# Zero-temperature-coefficient bias of the square-law transistor

## Signs and premises

**Student:** If heating lowers the mobility in a transistor's channel, how can a fixed gate voltage hold the current steady?

**Lecturer:** Let heating lower the threshold as well. The falling mobility then reduces the current, the falling threshold raises it, and we look for the gate voltage at which the two rates cancel.

Take an enhancement pMOS transistor with its source tied to its body. Count voltages downward from the source, $V_{SG}=V_S-V_G$ and $V_{SD}=V_S-V_D$, and count the current $I$ as positive from source to drain. With $T$ the absolute temperature and $V_T$ the magnitude of the threshold voltage, define the overdrive and the threshold drift rate as

$$V_{ov}=V_{SG}-V_T,\qquad \kappa=-\frac{dV_T}{dT}.$$

**Student:** But the threshold of that transistor is negative. Doesn't that reverse the sign of $\kappa$?

**Lecturer:** The signed threshold is $V_{Tp}=-V_T$, so $\kappa=+dV_{Tp}/dT$. A positive $\kappa$ means that the threshold moves toward zero on heating. For an nMOS transistor, read $V_{GS}$ and $V_{DS}$ in place of $V_{SG}$ and $V_{SD}$, and count the current from drain to source.

The model has five premises.

1. The channel width $W$, the length $L$ and the gate capacitance per area $C_{ox}$ are independent of temperature. The whole device is at one temperature, and the terminal voltages reach the channel without series drops.
2. The gate sets the local charge (the gradual-channel approximation). At a distance $y$ from the source, where the channel potential lies $u(y)$ below the source potential, the hole charge per area is $Q=C_{ox}(V_{ov}-u)$. Here $V_{ov}>0$, and $V_T$ is the same at every $y$.
3. The holes move by drift, with a mobility $\mu$ that is independent of position and of the voltages.
4. Once $V_{SD}$ is large enough to make $Q$ vanish at the drain, a further increase leaves the current unchanged. This is saturation.
5. Over the operating range, $\mu=\mu_0(T/T_0)^{-m}$ with a constant $m>0$, where $\mu_0$ is the mobility at the design temperature $T_0$. The threshold $V_T(T)$ is smooth, with $\kappa>0$.

## The current and its temperature coefficient

**Student:** The square law isn't on your list.

**Lecturer:** It follows from the list. The channel potential is $V_S-u(y)$, so the field toward the drain is $du/dy$ and the holes drift at the speed $\mu\,du/dy$. The current is the charge per length times that speed:

$$I=W\mu C_{ox}(V_{ov}-u)\frac{du}{dy}.$$

In a steady state, charge conservation makes $I$ the same at every $y$. Integrate from the source, where $u=0$, to the drain, where $u=V_{SD}$:

$$IL=W\mu C_{ox}\int_0^{V_{SD}}(V_{ov}-u)\,du=W\mu C_{ox}\left(V_{ov}V_{SD}-\frac{V_{SD}^2}{2}\right).$$

The charge at the drain vanishes at $V_{SD}=V_{ov}$. Inserting that value and using premise 4 gives

$$I=\frac{\beta}{2}V_{ov}^2,\qquad \beta=\mu C_{ox}\frac{W}{L},\qquad V_{SD}\ge V_{ov}>0. \tag{1}$$

**Student:** Then a power law competes with a voltage shift. They don't even have the same units, so what is supposed to cancel?

**Lecturer:** Their fractional contributions to the current. Define the temperature coefficient $\alpha$ as the fractional change of $I$ per unit temperature at fixed $V_{SG}$. The product rule applied to (1) gives

$$\alpha\equiv\frac{1}{I}\left(\frac{\partial I}{\partial T}\right)_{V_{SG}}=\frac{1}{\mu}\frac{d\mu}{dT}+\frac{2}{V_{ov}}\left(\frac{\partial V_{ov}}{\partial T}\right)_{V_{SG}}.$$

Premise 5 gives $d\mu/dT=-m\mu/T$. At fixed gate voltage the overdrive gains what the threshold loses, so $\partial V_{ov}/\partial T=\kappa$. Hence

$$\alpha=-\frac{m}{T}+\frac{2\kappa}{V_{ov}}. \tag{2}$$

Setting $\alpha=0$ yields the zero-temperature-coefficient (ZTC) condition:

$$\boxed{V_{SG}-V_T=\frac{2\kappa T}{m}} \tag{3}$$

In signed pMOS voltages it reads $V_{GS}-V_{Tp}=-2\kappa T/m$. The factor 2 is the exponent of the square law, and $W$, $L$, $C_{ox}$ and $\mu_0$ have dropped out.

**Student:** The threshold shifts by the same amount at any bias. Why should one overdrive be singled out?

**Lecturer:** The same shift is a smaller fraction of a larger overdrive. As $V_{ov}$ increases from zero, the second term of (2) falls monotonically from infinity toward zero, while the first stays fixed. There is therefore one root. Below it the threshold term wins and the current rises on heating. Above it the mobility term wins and the current falls.

## Does one gate voltage serve at every temperature?

**Student:** Condition (3) contains $T$, and so does $V_T$. If I satisfy it at one temperature, haven't I lost it at the next?

**Lecturer:** To decide, write down the gate voltage that it demands at each temperature:

$$V_Z(T)=V_T(T)+\frac{2\kappa T}{m}. \tag{4}$$

So far $\kappa$ could depend on $T$. Now add a sixth premise, that $\kappa$ is constant over the operating range. Integrating its definition gives

$$V_T(T)=V_*-\kappa T,\qquad V_*\equiv V_T(T_0)+\kappa T_0, \tag{5}$$

and (4) becomes

$$V_Z(T)=V_*+\left(\frac{2}{m}-1\right)\kappa T. \tag{6}$$

For $m=2$ the last term vanishes, and the required gate voltage is $V_*$ at all temperatures in the range. At that bias $V_{ov}=\kappa T$. With $\beta_0=\mu_0C_{ox}W/L$, equation (1) gives

$$I=\frac{\beta_0}{2}\left(\frac{T_0}{T}\right)^2(\kappa T)^2=\frac{\beta_0}{2}\kappa^2T_0^2,$$

which is constant.

**Student:** Your $V_*$ looks like the threshold at absolute zero. I never agreed to a straight line that far down.

**Lecturer:** You don't have to. By (5), $V_*$ is built from the threshold and its slope at $T_0$. It is the intercept of a line that we use within the operating range and nowhere else.

**Student:** Then here is a contradiction. I put $V_{ov}=2\kappa T/m$ into (1) and get $I\propto T^{2-m}$. For $m\ne2$ its slope isn't zero anywhere.

**Lecturer:** Your substitution imposes (3) at every temperature, so it moves the gate along $V_Z(T)$. The derivative in (2) holds the gate fixed. Along your path the chain rule adds a term, with $\partial I/\partial V_{SG}=2I/V_{ov}$:

$$\frac{1}{I}\frac{dI}{dT}=\alpha+\frac{2}{V_{ov}}\frac{dV_Z}{dT}=0+\frac{m}{\kappa T}\left(\frac{2}{m}-1\right)\kappa=\frac{2-m}{T}.$$

That is the fractional slope of your $T^{2-m}$, and all of it comes from moving the gate.

**Student:** Could a curved threshold give a flat current for some other $m$?

**Lecturer:** Drop the sixth premise for a moment. By (1), a constant current at fixed gate voltage requires $T^{-m/2}V_{ov}$ to be constant, so $V_{ov}=AT^{m/2}$ for some constant $A>0$. Differentiating gives

$$\kappa=\frac{m}{2}AT^{m/2-1}.$$

Conversely, this drift rate integrates to $V_T=B-AT^{m/2}$ with a constant $B$, and the bias $V_{SG}=B$ makes the current flat. A threshold of that shape therefore works for any $m$. Its $\kappa$ is constant when $m=2$ and varies with temperature for every other $m$.

## What remains when the exponent differs from 2

**Student:** Go back to constant $\kappa$, with $m\ne2$. A zero slope at one temperature doesn't tell me how far the current wanders.

**Lecturer:** Then keep the whole function. Put $D=V_{SG}-V_*$, so that $V_{ov}=D+\kappa T$. Equations (1) and (2) become

$$I=\frac{\beta_0}{2}\left(\frac{T}{T_0}\right)^{-m}(D+\kappa T)^2,\qquad \alpha=\frac{(2-m)\kappa T-mD}{T(D+\kappa T)}. \tag{7}$$

Fix the gate at $V_Z(T_0)$, which by (6) means $D=(2/m-1)\kappa T_0$. With $t=T/T_0$, the overdrive is

$$V_{ov}=\frac{2\kappa T_0}{m}\left[1+\frac{m}{2}(t-1)\right].$$

Dividing the current by its value $I_0$ at $T_0$ gives

$$\frac{I}{I_0}=t^{-m}\left[1+\frac{m}{2}(t-1)\right]^2. \tag{8}$$

The rate $\kappa$ has cancelled: it sets the bias, while $m$ and $T/T_0$ set the fractional drift.

For this $D$ the coefficient in (7) is

$$\alpha=\frac{(2-m)\kappa\,(T-T_0)}{T\,V_{ov}}.$$

The denominator is positive. For $m<2$ the current thus falls until $T_0$ and rises beyond it, so $I_0$ is its minimum over the range. For $m>2$ the signs reverse and $I_0$ is its maximum.

At $T_0$, where $V_{ov}=2\kappa T_0/m$, the slope of $\alpha$ is $m(2-m)/(2T_0^2)$. Since $\partial^2I/\partial T^2=I(\partial\alpha/\partial T+\alpha^2)$ and $\alpha$ vanishes there, Taylor's theorem gives

$$\frac{I}{I_0}=1+\frac{m(2-m)}{4}(t-1)^2+O\!\left((t-1)^3\right). \tag{9}$$

**Student:** I care about a whole interval, from $T_1$ up to $T_2$. Why not choose the bias that makes the two end currents equal?

**Lecturer:** You can. Take $m<2$ and put $a=m/2$. Equating the square roots of the two currents in (7) gives

$$T_1^{-a}(D+\kappa T_1)=T_2^{-a}(D+\kappa T_2).$$

This is linear in $D$, with the positive solution

$$D_c=\kappa\,\frac{T_2^{1-a}-T_1^{1-a}}{T_1^{-a}-T_2^{-a}}. \tag{10}$$

By Rolle's theorem the current then has zero slope at some $T_c$ between the ends, and (6) locates it at $T_c=mD_c/[(2-m)\kappa]$. Your choice is the ZTC bias for $T_c$, so (8) applies with $T_c$ as the design temperature.

It also minimizes the spread, defined as $I_{\max}/I_{\min}-1$ over the interval. The numerator of $\alpha$ in (7) increases with $T$, so the current has no interior maximum and $I_{\max}$ lies at an end. For any two temperatures $T'<T''$, the bias enters $I(T'')/I(T')$ through the square of

$$\frac{D+\kappa T''}{D+\kappa T'}=1+\frac{\kappa(T''-T')}{D+\kappa T'},$$

which decreases as $D$ grows. For $D<D_c$ the hot end therefore carries the largest current, and its ratio to every colder current falls as $D$ is raised. For $D>D_c$ the cold end carries the largest current, and its ratio to every warmer current rises with $D$. The spread is least at $D_c$.

## Setting the current

**Student:** You have spent the gate voltage on temperature. What is left to set the value of a reference current?

**Lecturer:** The geometry. Inserting (3) at $T_0$ into (1) gives $I_0=2\beta_0(\kappa T_0/m)^2$, so

$$\frac{W}{L}=\frac{m^2I_0}{2\mu_0C_{ox}\kappa^2T_0^2}. \tag{11}$$

The device must also stay saturated. At fixed gate voltage the overdrive grows with temperature, so it suffices that $V_{SD}\ge V_{ov}(T_2)$.

**Student:** And if my gate voltage misses $V_Z(T_0)$ by a constant error $\delta$?

**Lecturer:** Write $V_0=2\kappa T_0/m$ for the intended overdrive and take $\delta>-V_0$. By (1), the current at $T_0$ is multiplied by $(1+\delta/V_0)^2$. Substituting $2\kappa=mV_0/T_0$ in (2) gives

$$\alpha(T_0)=-\frac{m}{T_0}\,\frac{\delta}{V_0+\delta}. \tag{12}$$

## A silicon pMOS current reference

**Student:** Then size a reference for me. I want 0.1 mA at $T_0$ = 300 K, working from 250 K to 400 K with $V_{SD}$ = 1.2 V.

**Lecturer:** Take a model silicon pMOS transistor that obeys the six premises, with these assumed parameters:

- mobility exponent $m$ = 1.2 and mobility $\mu_0$ = 100 cm²/(V s);
- threshold magnitude $V_T(T_0)$ = 0.7 V and drift rate $\kappa$ = 1.5 mV/K;
- gate oxide thickness $t_{ox}$ = 10 nm and relative permittivity $\varepsilon_r$ = 4.

Equation (3) gives an overdrive of 0.750 V, so the gate must sit 1.45 V below the source. The two terms of (2) then have opposite signs and the same magnitude, 0.00400 K⁻¹. With $\varepsilon_0$ the vacuum permittivity, $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$ is 0.00354 F/m², and (11) gives $W/L$ = 10.0.

The table shows the mobility, overdrive and current at this fixed bias. Its last column is the gate voltage that (6) would demand for zero slope at each temperature.

| $T$ (K) | $\mu$ (cm²/(V s)) | $V_{ov}$ (V) | $I/I_0$ | $V_Z$ (V) |
|---|---|---|---|---|
| 250 | 124.5 | 0.675 | 1.0081 | 1.40 |
| 300 | 100.0 | 0.750 | 1.0000 | 1.45 |
| 350 | 83.1 | 0.825 | 1.0057 | 1.50 |
| 400 | 70.8 | 0.900 | 1.0196 | 1.55 |

The largest overdrive is below $V_{SD}$, so the device is saturated throughout. Because $m<2$, the current has its minimum at $T_0$, and the quadratic coefficient in (9) is 0.240. The spread over the interval is 1.96 %. A gate error of $\delta$ = 10 mV would raise the current at $T_0$ by 2.68 % and, by (12), leave a coefficient of −5.26 × 10⁻⁵ K⁻¹.

**Student:** The hot end carries more current than the cold end, so this can't be the smallest spread.

**Lecturer:** For the smallest spread, use (10). It gives $V_{SG}=V_*+D_c$ = 1.466 V and moves the zero-slope point to $T_c$ = 316 K. The overdrive at the hot end becomes 0.916 V, still below $V_{SD}$. The two end currents are then equal, and the spread of the model reference drops from 1.96 % to 1.33 %.

Compare the bias for zero slope at $T_0$, 1.450 V, with the bias for equal end currents, 1.466 V: the plot shows how far each current lies above its own minimum, from (8) with $m$ = 1.2, so the highest point of each curve is its spread. With the minimum at $T_0$, the hot end rises well above the cold end. Moving the minimum to $T_c$ lowers the hot end and raises the cold end until both stand at 1.33 %.

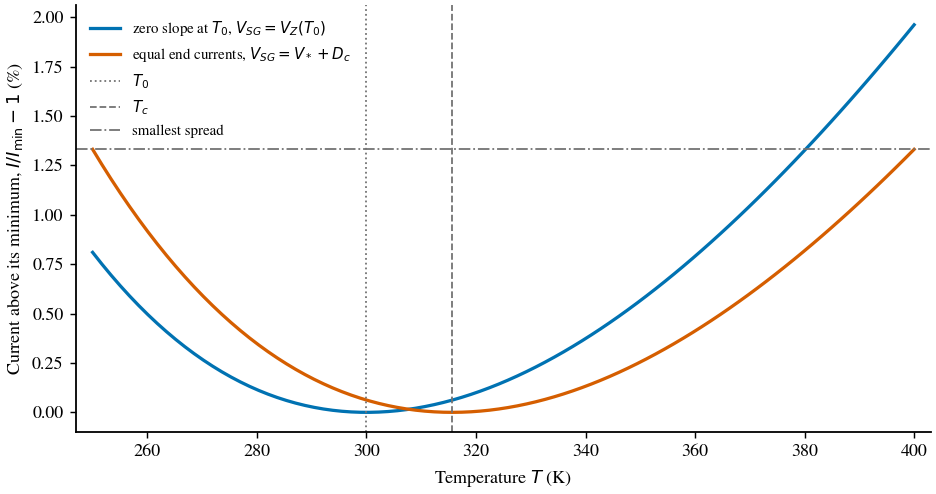

